Some crystals carry a built-in electric polarization when cool and lose it above a transition temperature. Warm such a crystal past that point, hold it in a steady electric field, then add a small extra field $e$. The polarization shifts mostly in proportion to $e$, but a small part follows $e^3$. The size and sign of that part are given by a coefficient, $\chi_3$. Here it comes from a simple model of a uniformly polarized film, with rough values typical of hafnium zirconium oxide and an assumed smooth transition at $T_c=600$ K.

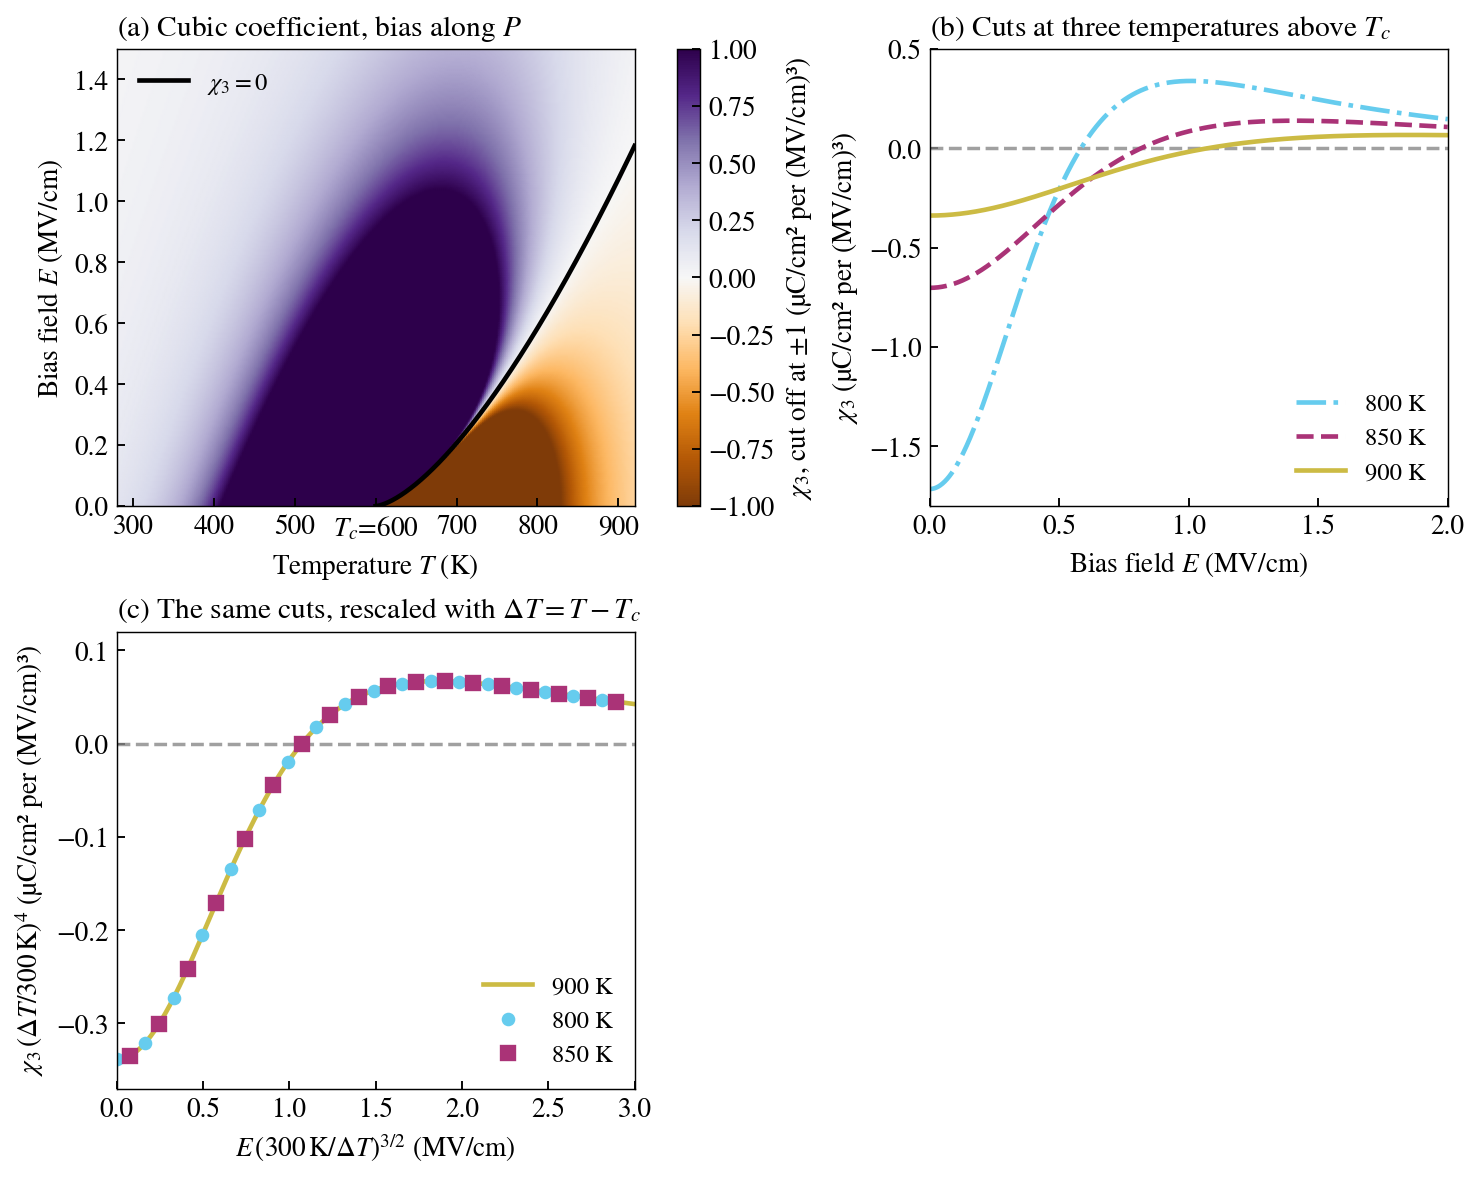

In panel (b), the three temperatures give three different curves. In panel (c), they are one curve. Only the rulers have changed, and the distance from the transition, $\Delta T=T-T_c$, sets them.

The reason is a contest inside the material. Polarization $P$ is resisted by one pull proportional to $\Delta T\,P$ and another proportional to $P^3$. They stay in the same balance if $P$ grows as $\Delta T^{1/2}$. The field needed then grows as $\Delta T^{3/2}$. Since $\chi_3$ is polarization divided by field cubed, it scales as $\Delta T^{1/2}/\Delta T^{9/2}=\Delta T^{-4}$.

Try it on the humps in (b). Going from 900 K to 800 K cuts $\Delta T$ to two thirds, so the hump should grow by $(3/2)^4\approx5$. Compare the yellow and light blue peaks.

Now take a temperature with no curve: 675 K. Here $\Delta T$ is 75 K, a quarter of its value at 900 K. Fields shrink by $4^{3/2}=8$, and $\chi_3$ grows by $4^4=256$.

Find where the curve in (c) crosses zero and divide that field by eight. Then check your prediction against the black line in (a), above 675 K.

With no steady field, $\chi_3$ becomes about $-0.34\times256\approx-87$ in the figure's units, far beyond the colour scale. The extra field must shrink too: to remain equally gentle, it has to be eight times weaker than at 900 K.